## Problem

Silicon tetrachloride is recycled to trichlorosilane over a silicon bed:

$$3\,\mathrm{SiCl_4(g)}+2\,\mathrm{H_2(g)}+\mathrm{Si(s)}\rightleftharpoons 4\,\mathrm{SiHCl_3(g)}$$

**Data**

- Feed ratio $r=n_{\mathrm{H_2}}/n_{\mathrm{SiCl_4}}=$ 3, with no SiHCl₃ in the feed.
- Total pressure $P=$ 5 bar; total feed flow $\dot n_0=$ 10 mol/s.
- Equilibrium constant at the fixed reactor temperature: $K=$ 10⁻⁵, an assumed model value, with standard pressure $p^\circ=$ 1 bar.

**Model.** Ideal gas; pure solid silicon in excess, with activity 1; no other reaction; outlet gas at equilibrium.

**Find**

1. The SiHCl₃ mole fraction at small conversion, its pressure law, and its value for this feed.
2. The feed ratio that maximises this mole fraction at fixed $T$ and $P$, and the penalty of the given feed.
3. The pressure at which the given feed matches the best feed held at the original pressure.
4. The SiCl₄ conversion for both feeds, and the product flow for the given feed.
5. The same mole fractions and conversions without the small-conversion approximation.

## Solution

Subscripts: T for SiHCl₃, S for SiCl₄, H for H₂. Mole fractions $y$ refer to the gas.

### 1. Mole fraction and pressure law

With partial pressures $p_i=y_iP$,

$$K=\frac{(p_T/p^\circ)^4}{(p_S/p^\circ)^3(p_H/p^\circ)^2}=\frac{y_T^4}{y_S^3y_H^2}\,\frac{p^\circ}{P}.$$

Define the dimensionless quantity $\kappa=KP/p^\circ$. Then

$$y_T=\kappa^{1/4}\,y_S^{3/4}\,y_H^{1/2}.$$

Small conversion means that the reactant mole fractions keep their feed values:

$$y_S\simeq\frac{1}{1+r},\qquad y_H\simeq\frac{r}{1+r}.$$

Hence

$$\boxed{y_T\simeq\left(\frac{KP}{p^\circ}\right)^{1/4}g(r),\qquad g(r)=\frac{r^{1/2}}{(1+r)^{5/4}}}$$

At fixed $T$ and $r$, $y_T\propto P^{1/4}$. The exponent comes from five moles of gas forming four, with $y_T$ raised to the fourth power.

Numbers:

- $\kappa=$ 5.00 × 10⁻⁵, so $\kappa^{1/4}=$ 0.0841.
- $g(3)=$ 0.306.
- $y_T=$ 2.57 %, or a partial pressure $p_T=y_TP=$ 0.129 bar.

### 2. Best feed ratio

At fixed $T$ and $P$, maximise $\ln g$:

$$\frac{d\ln g}{dr}=\frac{1}{2r}-\frac{5}{4(1+r)}=\frac{2-3r}{4r(1+r)}.$$

The derivative is positive for $r<2/3$ and negative for $r>2/3$. The maximum is therefore at

$$\boxed{r_{\rm opt}=\frac23,\qquad \mathrm{H_2:SiCl_4}=2:3}$$

This is the stoichiometric ratio.

- $g(2/3)=$ 0.431, so the best feed gives $y_T=$ 3.63 %.
- Penalty: $g(3)/g(2/3)=$ 0.710. The hydrogen-rich feed reaches this fraction of the best mole fraction.

### 3. Pressure that offsets the penalty

Equal mole fractions at equal $K$ require $P_2^{1/4}g(3)=P^{1/4}g(2/3)$:

$$P_2=P\left[\frac{g(2/3)}{g(3)}\right]^4.$$

The pressure factor is 3.93, so $P_2=$ 19.7 bar in the small-conversion law. The fourth power turns a moderate loss of mole fraction into a larger pressure factor.

### 4. Conversion and flows

Four moles of SiHCl₃ use three moles of SiCl₄. At small conversion the total gas flow stays at $\dot n_0$, so the converted fraction of SiCl₄ is

$$X\simeq\frac34\,\frac{y_T}{1/(1+r)}=\frac34(1+r)\,y_T=\frac34\,\kappa^{1/4}\frac{r^{1/2}}{(1+r)^{1/4}}.$$

Its dependence on the feed ratio follows from

$$\frac{d\ln X}{dr}=\frac{1}{2r}-\frac{1}{4(1+r)}=\frac{2+r}{4r(1+r)}>0.$$

More hydrogen raises the conversion of SiCl₄ within this law, even where it lowers $y_T$.

- Feed 3:1: $X=$ 7.72 %.
- Feed 2:3: $X=$ 4.53 %.

Flows for the 3:1 feed:

- SiCl₄ fed: $\dot n_0/(1+r)=$ 2.50 mol/s.
- SiHCl₃ produced: $y_T\dot n_0=$ 0.257 mol/s.
- SiCl₄ consumed: $\tfrac34y_T\dot n_0=$ 0.193 mol/s.
- Silicon consumed: $\tfrac14y_T\dot n_0=$ 0.0644 mol/s.
- SiCl₄ left for recycling: 2.31 mol/s.

The criterion decides the feed: outlet mole fraction selects 2:3, while SiCl₄ conversion favours the 3:1 feed over 2:3.

### 5. Full equilibrium

Per mole of SiCl₄ fed, let $\varepsilon$ be the dimensionless extent of reaction. The relative amounts are

$$n_S=1-3\varepsilon,\quad n_H=r-2\varepsilon,\quad n_T=4\varepsilon,\quad n_{\rm gas}=1+r-\varepsilon.$$

Insertion into the equilibrium condition gives

$$\frac{(4\varepsilon)^4(1+r-\varepsilon)}{(1-3\varepsilon)^3(r-2\varepsilon)^2}=\kappa,\qquad y_T=\frac{4\varepsilon}{1+r-\varepsilon},\qquad X=3\varepsilon.$$

For both feeds the left side rises from zero without bound on $0<\varepsilon<1/3$, so there is one root. At $P=$ 5 bar:

| Feed H₂:SiCl₄ | $y_T$, law (%) | $y_T$, full (%) | $X$, law (%) | $X$, full (%) |
|---|---:|---:|---:|---:|
| 3:1 | 2.57 | 2.43 | 7.72 | 7.25 |
| 2:3 | 3.63 | 3.47 | 4.53 | 4.30 |

The law overestimates $y_T$ by 5.9 % for 3:1 and by 4.5 % for 2:3, relative to the full values.

**The best ratio survives finite conversion.** Let $s=y_S/(y_S+y_H)$ at equilibrium. Since $y_S+y_H=1-y_T$,

$$\frac{y_T^4}{(1-y_T)^5}=\kappa\,s^3(1-s)^2.$$

The left side increases with $y_T$. The right side is greatest when $3/s=2/(1-s)$, hence at $s=3/5$, or $n_H/n_S=2/3$. Then

$$3(r-2\varepsilon)=2(1-3\varepsilon)\quad\Longrightarrow\quad r=\frac23.$$

The extent cancels, so the optimum is 2:3 at any conversion in this model.

The small-conversion law is compared with the full equilibrium in the plot of $y_T$ against the feed ratio $r$, at fixed $P=$ 5 bar and $K=$ 10⁻⁵. The full curve lies below the law, but both peak at $r=2/3$. Beyond the peak both fall gradually, and the given 3:1 feed lies on this hydrogen-rich side.

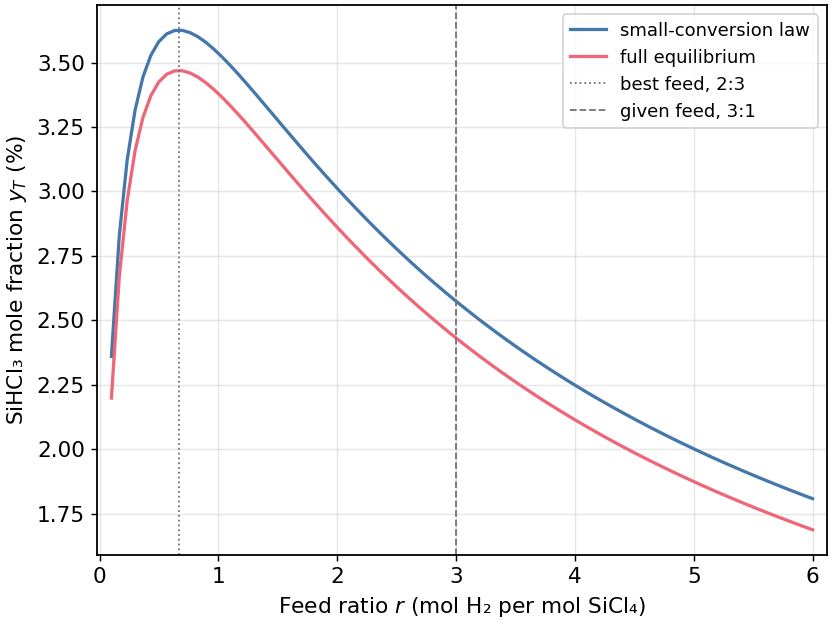

**The pressure exponent changes.** For the 2:3 feed, $s$ stays at $3/5$. Differentiating the logarithm of the equilibrium condition at fixed $T$ gives

$$\frac{d\ln y_T}{d\ln P}=\frac{1-y_T}{4+y_T}.$$

This tends to $1/4$ as $y_T\to0$. At the full 2:3 solution above it is 0.239.

## Result

At small conversion, $y_T\propto P^{1/4}$ and the best feed is H₂:SiCl₄ = 2:3. For the 3:1 feed at 5 bar, the full model equilibrium gives 2.43 % SiHCl₃, against 3.47 % for the best feed.